# Interaction of an electron with a closed subshell

## Conventions and statement

**Which orbitals.** The electrons are nonrelativistic and repel through $1/r_{12}$. Lengths are in Bohr radii $a_0$ and energies in hartrees unless a unit is named. The electron $nl$ and the members of the subshell $n'l'$ have the spatial orbitals

$$\psi_m=\frac{u(r)}{r}\,Y_{lm}(\Omega),\qquad \varphi_{m'}=\frac{w(r)}{r}\,Y_{l'm'}(\Omega),$$

each multiplied by a spin function $\chi$ of projection $\sigma$ or $\sigma'$. The radial functions are real, obey $\int u^2dr=\int w^2dr=1$, and are independent of the magnetic and spin quantum numbers. Distinct spin orbitals are orthogonal. The spherical harmonics have Condon–Shortley phases. "Closed" means that all $4l'+2$ spin orbitals of $n'l'$ are occupied.

**Which energy.** By the Slater–Condon rules, each pair of electrons in a single determinant contributes $J-\delta_{\sigma\sigma'}K$ to the mean repulsion, where

$$J_{mm'}=\iint\frac{|\psi_m(1)|^2\,|\varphi_{m'}(2)|^2}{r_{12}}\,d^3r_1\,d^3r_2,$$

$$K_{mm'}=\iint\frac{\psi_m^*(1)\,\varphi_{m'}(1)\,\varphi_{m'}^*(2)\,\psi_m(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

For each $m'$ the closed subshell holds one electron with spin parallel to $\sigma$ and one with spin opposite. The interaction with the whole subshell is therefore

$$W=2\sum_{m'}J_{mm'}-\sum_{m'}K_{mm'}. \tag{1}$$

The spin has already dropped out, and the task is to remove $m$.

**Two expansions.** Let $\omega$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let $r_<$ and $r_>$ be the smaller and the larger radius. The generating function of the Legendre polynomials $P_k$ gives

$$\frac1{r_{12}}=\sum_{k=0}^\infty v_k\,P_k(\cos\omega),\qquad v_k=\frac{r_<^k}{r_>^{k+1}}. \tag{2}$$

Since $|P_k|\le1$, the series converges uniformly in angle for $r_1\ne r_2$ and may be integrated over angles term by term. The set $r_1=r_2$ has zero measure. With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the addition theorem reads

$$P_k(\cos\omega)=\sum_{q=-k}^{k}C^k_q(\Omega_1)\,C^{k}_q(\Omega_2)^*. \tag{3}$$

**The symbols in the result.** The Slater integrals and the angular coefficients are

$$F^k=\iint u(r_1)^2\,v_k\,w(r_2)^2\,dr_1dr_2,$$

$$G^k=\iint u(r_1)w(r_1)\,v_k\,u(r_2)w(r_2)\,dr_1dr_2,$$

$$c^k(lm,l'm')=\int Y_{lm}^*\,C^k_{m-m'}\,Y_{l'm'}\,d\Omega .$$

The azimuthal factors cancel in the last integrand, so $c^k$ is real. In terms of Wigner 3j symbols, the claims are

$$\sum_{m'}c^k(l'm',l'm')=(2l'+1)\,\delta_{k0}, \tag{4}$$

$$\sum_{m'}c^k(lm,l'm')^2=(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2, \tag{5}$$

$$W=(4l'+2)F^0-(2l'+1)\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2G^k. \tag{6}$$

## First derivation: integrate each pair, then sum with 3j algebra

**Why exchange brings a square.** Insert (2) and (3) into $J$ and $K$. In $J$ both densities are independent of azimuth, which selects $q=0$. In $K$ the integral over $\Omega_1$ is $\int Y_{lm}^*C^k_qY_{l'm'}\,d\Omega$, which selects $q=m-m'$, and the integral over $\Omega_2$ is its complex conjugate. Hence

$$J_{mm'}=\sum_kc^k(lm,lm)\,c^k(l'm',l'm')\,F^k,\qquad K_{mm'}=\sum_kc^k(lm,l'm')^2\,G^k. \tag{7}$$

**Where the magnetic numbers sit.** Gaunt's formula for the integral of three spherical harmonics is

$$c^k(lm,l'm')=(-1)^m\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}. \tag{8}$$

The first symbol vanishes unless $l+k+l'$ is even and $|l-l'|\le k\le l+l'$, so the sums in (7) are finite. The second symbol and the sign carry the dependence on $m$ and $m'$.

**The identity that does the summing.** The transformation between coupled and uncoupled angular momentum states is unitary. For $j$ satisfying the triangle condition with $j_1$ and $j_2$, and for $|\mu|\le j$, this gives

$$\sum_{m_1,m_2}\begin{pmatrix}j_1&j_2&j\\m_1&m_2&\mu\end{pmatrix}\begin{pmatrix}j_1&j_2&j'\\m_1&m_2&\mu'\end{pmatrix}=\frac{\delta_{jj'}\,\delta_{\mu\mu'}}{2j+1}. \tag{9}$$

A 3j symbol is unchanged by a cyclic permutation of its columns, so the unsummed column may stand anywhere. The symbol also vanishes unless its lower row adds to zero. At fixed $\mu$ the double sum in (9) thus reduces to a single sum, which is the form needed in (4) and (5).

**The direct sum hides a second 3j symbol.** For $l=l'$ and $m=m'$, equation (8) has one symbol that depends on $m'$, whereas (9) needs two. The sign supplies the other, because

$$\begin{pmatrix}l'&0&l'\\-m'&0&m'\end{pmatrix}=\frac{(-1)^{l'-m'}}{\sqrt{2l'+1}}.$$

Solving for $(-1)^{m'}$ and substituting in (8) gives

$$\sum_{m'}c^k(l'm',l'm')=(-1)^{l'}(2l'+1)^{3/2}\begin{pmatrix}l'&k&l'\\0&0&0\end{pmatrix}\sum_{m'}\begin{pmatrix}l'&0&l'\\-m'&0&m'\end{pmatrix}\begin{pmatrix}l'&k&l'\\-m'&0&m'\end{pmatrix}.$$

By (9) the last sum is $\delta_{k0}$. At $k=0$ the symbol in front of it equals $(-1)^{l'}/\sqrt{2l'+1}$. The signs cancel and a factor $2l'+1$ remains, which proves (4).

**In the exchange sum the fixed column is the outer electron's.** Squaring (8) removes the sign. With $q=m-m'$,

$$\sum_{m'}c^k(lm,l'm')^2=(2l+1)(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2\sum_{q,m'}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}^2 .$$

If the triangle condition fails, both sides of (5) vanish. Otherwise (9) applies with $j=l$ and $\mu=-m$, and the last sum is $1/(2l+1)$ for every $m$. It cancels the factor $2l+1$ and proves (5). This cancellation is why the result carries the degeneracy $2l'+1$ of the subshell.

**Assembly.** Equation (4) removes every $F^k$ with $k>0$ from the sum of (7) over $m'$. Since $C^0_0=1$, we have $c^0(lm,lm)=1$, and so $2\sum_{m'}J_{mm'}=(4l'+2)F^0$. The exchange coefficients are squares and cannot cancel one another; (5) gives their sum for each $k$. Inserting both sums in (1) yields (6).

**Off-diagonal elements.** Replace the two factors $\psi_m^*$ and $\psi_m$ in $J$ and $K$ by $\psi_{m_1}^*$ and $\psi_{m_2}$. The azimuthal integrals then demand $q=0=m_1-m_2$ in the direct term and $q=m_1-m'=m_2-m'$ in the exchange term. Both vanish for $m_1\ne m_2$. Orthogonality of the spin functions removes the elements between different $\sigma$. On the $4l+2$ spin orbitals of $nl$, the interaction is therefore $W$ times the unit matrix, and every normalised superposition of them has the same interaction energy.

## Second derivation: sum over the subshell, then integrate in space

**The subshell enters through one function.** Interchange the sums and integrals in (1). The orbitals of the subshell then appear in the combination

$$\gamma(\mathbf r_1,\mathbf r_2)=\sum_{m'}\varphi_{m'}(1)\,\varphi_{m'}^*(2)=\frac{2l'+1}{4\pi}\,\frac{w(r_1)\,w(r_2)}{r_1r_2}\,P_{l'}(\cos\omega), \tag{10}$$

where (3) has been used with $k=l'$. This is the density matrix for one spin direction. Equation (1) becomes $W=\langle\psi_m|\hat V-\hat K|\psi_m\rangle$, with

$$V(\mathbf r_1)=\int\frac{2\gamma(\mathbf r_2,\mathbf r_2)}{r_{12}}\,d^3r_2,\qquad (\hat K\psi)(\mathbf r_1)=\int\frac{\gamma(\mathbf r_1,\mathbf r_2)}{r_{12}}\,\psi(\mathbf r_2)\,d^3r_2 .$$

The spin factor of the exchange operator is $\sum_{\sigma'}\chi_{\sigma'}\chi_{\sigma'}^\dagger$, the unit matrix, so neither operator acts on spin.

**The direct term is the potential of a spherical charge.** Because $P_{l'}(1)=1$, the density is $2\gamma(\mathbf r,\mathbf r)=(4l'+2)\,w^2/(4\pi r^2)$, which is Unsöld's theorem. With $x=\cos\omega$, the average of the repulsion over a sphere is

$$\frac12\int_{-1}^1\frac{dx}{\sqrt{r_1^2+r_2^2-2r_1r_2x}}=\frac{r_1+r_2-|r_1-r_2|}{2r_1r_2}=\frac1{r_>}.$$

It follows that

$$V(r_1)=(4l'+2)\int_0^\infty\frac{w(r_2)^2}{r_>}\,dr_2,\qquad\langle\psi_m|\hat V|\psi_m\rangle=(4l'+2)F^0. \tag{11}$$

**Exchange needs more than a spherical density.** The operator $\hat K$ contains $\gamma$ at two different points. What (10) provides is that, at fixed radii, its kernel is a function of the single angle $\omega$. For any continuous function $h$ on $[-1,1]$,

$$\int h(\cos\omega)\,Y_{lm}(\Omega_2)\,d\Omega_2=\left[2\pi\int_{-1}^1h(x)P_l(x)\,dx\right]Y_{lm}(\Omega_1). \tag{12}$$

To prove this, expand $h=\sum_Lh_LP_L$ in mean square, with $h_L=\tfrac12(2L+1)\int_{-1}^1 hP_L\,dx$, and apply (3) to each term. Orthonormality of the harmonics selects $L=l$ and $q=m$. What remains is $4\pi h_l/(2l+1)$ times $Y_{lm}(\Omega_1)$, which is (12). The eigenvalue in brackets contains no $m$.

**The symmetry appears before any multipole expansion.** Take $h=P_{l'}(x)/r_{12}$, which is continuous for $r_1\ne r_2$. Then

$$\hat K\psi_m=\frac{w(r_1)}{r_1}\,Y_{lm}(\Omega_1)\int_0^\infty X(r_1,r_2)\,w(r_2)\,u(r_2)\,dr_2, \tag{13}$$

$$X(r_1,r_2)=\frac{2l'+1}{2}\int_{-1}^1\frac{P_l(x)\,P_{l'}(x)}{r_{12}}\,dx .$$

Like $\hat V$, the operator $\hat K$ returns the harmonic on which it acts, with a radial factor independent of $m$. It couples neither different $m$ nor different $l$. Its radial part is an integral operator whose kernel depends on $l$.

**Splitting the kernel into Slater integrals.** Inserting (2) in $X$ gives

$$X=(2l'+1)\sum_kA_k\,v_k,\qquad A_k=\frac12\int_{-1}^1P_l\,P_k\,P_{l'}\,dx,$$

and therefore

$$W=(4l'+2)F^0-(2l'+1)\sum_kA_k\,G^k. \tag{14}$$

An odd integrand makes $A_k$ vanish when $l+k+l'$ is odd. A Legendre polynomial is orthogonal to every polynomial of lower degree, so $A_k$ also vanishes when one index exceeds the sum of the other two. The selection rules have thus been recovered from properties of polynomials.

**Why this integral is a squared 3j symbol.** The numbers $A_k$ are the coefficients in $P_lP_{l'}=\sum_k(2k+1)A_kP_k$. Put $2g=l+k+l'$ and $B_j=\binom{2j}{j}$. For the allowed $k$, Adams's product formula for Legendre polynomials gives

$$A_k=\frac{B_{g-l}\,B_{g-k}\,B_{g-l'}}{(2g+1)\,B_g}.$$

The closed form of the 3j symbol with zero lower row is

$$\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}=(-1)^g\sqrt{\frac{(2g-2l)!\,(2g-2k)!\,(2g-2l')!}{(2g+1)!}}\;\frac{g!}{(g-l)!\,(g-k)!\,(g-l')!}.$$

On squaring, each ratio $(2g-2l)!/[(g-l)!]^2$ becomes a factor $B$ in the numerator, and $(g!)^2/(2g+1)!$ becomes $1/[(2g+1)B_g]$. The square equals $A_k$, so (14) is (6). Setting $x=1$ in the product expansion also gives the check $\sum_k(2k+1)A_k=1$.

**The two sum rules follow as well.** Since $C^k_0=P_k(\cos\theta)$, the angular part of (10) at coincident points gives

$$\sum_{m'}c^k(l'm',l'm')=\frac{2l'+1}{4\pi}\int P_k(\cos\theta)\,d\Omega=(2l'+1)\,\delta_{k0}.$$

Next write $c^k(lm,l'm')^2$ as an integral over $\Omega_1$ times its complex conjugate over $\Omega_2$. The added terms vanish if the index of $C^k_q$ is summed over all $q$. Applying (3) to the sums over $q$ and $m'$ gives

$$\sum_{m'}c^k(lm,l'm')^2=\frac{2l'+1}{4\pi}\iint Y_{lm}^*(\Omega_1)\,P_k(\cos\omega)\,P_{l'}(\cos\omega)\,Y_{lm}(\Omega_2)\,d\Omega_1d\Omega_2 .$$

By (12) with $h=P_kP_{l'}$, this equals $(2l'+1)A_k$, which is (5).

## The sodium 3s electron outside 2p⁶

**One exchange integral survives.** For $l=0$ and $l'=1$ the selection rules leave $k=1$. In the first route $c^1(00,1m')^2=1/3$ for each of the three electrons of parallel spin. In the second, $A_1=\tfrac12\int_{-1}^1x^2dx=1/3$, so that $X=v_1$. Both give

$$W(3s,2p^6)=6F^0-G^1. \tag{15}$$

**Seeing the dependence on $m$ disappear.** An s electron has a single value of $m$, so promote it to 3p. The values of $c^2(1m,1m')^2$ from (8) differ from row to row, but their sums agree:

| | $m'=1$ | $m'=0$ | $m'=-1$ | sum |
|---|---|---|---|---|
| $m=1$ | 1/25 | 3/25 | 6/25 | 2/5 |
| $m=0$ | 3/25 | 4/25 | 3/25 | 2/5 |
| $m=-1$ | 6/25 | 3/25 | 1/25 | 2/5 |

With the Slater integrals of the respective pair of subshells, (6) gives

$$W(3p,2p^6)=6F^0-G^0-\tfrac25G^2,\qquad W(3d,2p^6)=6F^0-\tfrac25G^1-\tfrac9{35}G^3 .$$

**A model with numbers.** Represent 3s and 2p by the nodeless functions

$$u=N_u\,r^3e^{-ar},\quad N_u^2=\frac{(2a)^7}{6!},\qquad w=N_w\,r^2e^{-br},\quad N_w^2=\frac{(2b)^5}{4!},$$

with assumed exponents $a$ = 0.8 and $b$ = 3.4 in units of $1/a_0$. The two orbitals are orthogonal through their angular parts. Equation (11) gives

$$V(r)=\frac6r\left[1-e^{-2br}\left(1+\tfrac32br+b^2r^2+\tfrac13b^3r^3\right)\right].$$

Put $s=a+b$ and $t=b/s$. Averaging $V/6$ over $u^2$ yields

$$F^0=\frac a3-\frac{a^7}{s^6}\left(\tfrac13+\tfrac32t+\tfrac72t^2+\tfrac{14}3t^3\right).$$

In $G^1$ the regions $r_1>r_2$ and $r_1<r_2$ contribute equally. Integrating first over the larger radius, and writing $y=sr_<$, gives

$$G^1=\frac{2N_u^2N_w^2}{s^{11}}\int_0^\infty y^6\,(y^3+3y^2+6y+6)\,e^{-2y}\,dy=\frac{11\,a^7(2b)^5}{s^{11}}.$$

The direct term is $6F^0$ = 43.499 eV and the exchange integral is $G^1$ = 0.127 eV. Hence $W$ = 43.372 eV for either spin of the 3s electron. These values belong to the model with its assumed exponents.

The exchange integral $G^1$ falls much faster than the direct term $6F^0$ as the 3s orbital spreads out toward small $a$, as the logarithmic plot shows with $b$ held at 3.4 in units of $1/a_0$. Their ratio drops from 9.8% at $a=b$ to 0.29% at the assumed $a$ = 0.8. In the same direction the direct term merges with $6\langle 1/r\rangle=2a$, so a distant electron sees the closed subshell as six electrons placed at the nucleus.

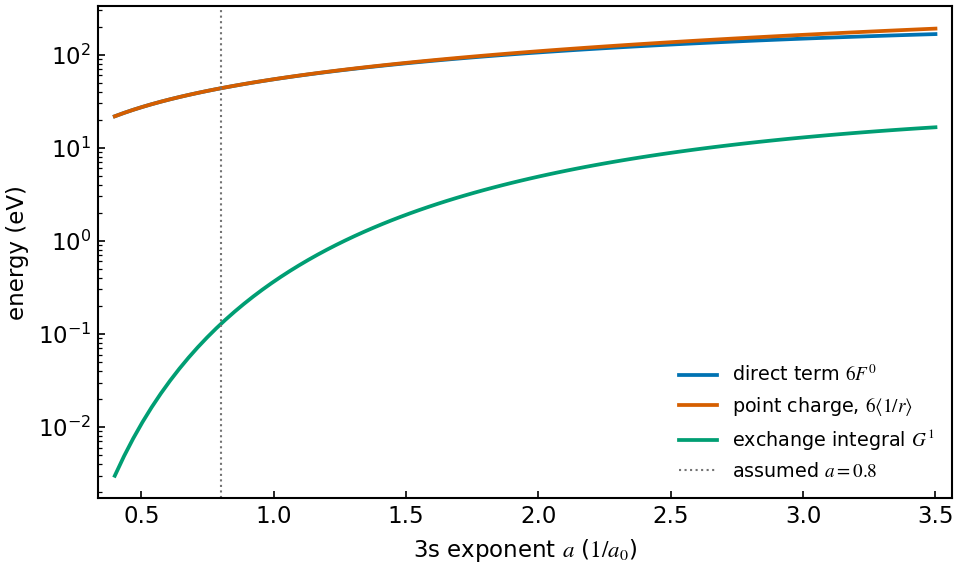

## What each route assumes

**Premises common to both.** Both start from (1), and so from a single determinant of orthonormal orbitals with a spin-independent repulsion. Both take one radial function for the whole subshell, which allows $F^k$ and $G^k$ to be moved outside the sum in the first route and $w$ in the second. Both require full occupation and use (2) and (3). Neither uses an equation for $u$ or $w$, so (6) holds at every stage of a self-consistent iteration that keeps these premises.

**Premises of the first route.** It needs orbitals that are eigenfunctions of $l_z$ about a common axis, Gaunt's formula with phases consistent with those of the 3j symbols, and the orthogonality (9). Closure enters when $m'$ runs over its full range in (9).

The pair energies (7) are obtained before that step, so they also show what an open subshell does. Remove from 2p⁶ the electron with $m'=0$ and spin opposite to that of an outer 3p electron. The exchange sum is unchanged, and the direct sum loses $F^0+\tfrac25c^2(1m,1m)F^2$. Since $c^2(1m,1m)$ is $2/5$ for $m=0$ and $-1/5$ for $m=\pm1$, the determinant with $m=0$ has an interaction energy lower by $\tfrac6{25}F^2$ than those with $m=\pm1$.

**Premises of the second route.** It needs the kernel $\gamma/r_{12}$ to be unchanged when both points are rotated together. Closure enters in (10). A unitary mixing of the $\varphi_{m'}$ leaves $\gamma$ unchanged, so the route depends on no choice of phases or axis, and real orbitals $p_x,p_y,p_z$ give the same result. No coupling coefficient is needed to reach (14); the 3j symbol enters afterwards as a name for $A_k$. The step (12) holds equally if $1/r_{12}$ is replaced by a function $U(r_{12})$ that is continuous for $r_{12}>0$ and has convergent integrals. Equation (14) then stands, with $v_k$ replaced by the Legendre coefficients of $U$.

**Independence of $m$ and independence of spin have separate sources.** The first comes from filling every $m'$, the second from filling both spin directions. For a half-filled subshell with all spins up, the sums over $m'$ are unchanged but the spin counting in (1) is different:

$$W_{\rm half}=(2l'+1)F^0-\delta_{\sigma\uparrow}\,(2l'+1)\sum_kA_k\,G^k .$$

The sodium 3s electron is itself such a subshell. It acts on a 2p electron with the energy $F^0-\tfrac13G^1$ for parallel spin and $F^0$ for opposite spin, and three of each add up to (15). The two spin directions of the core thus experience different exchange operators, so their common radial function $w$ is a constraint imposed on the determinant, and (15) holds under that constraint.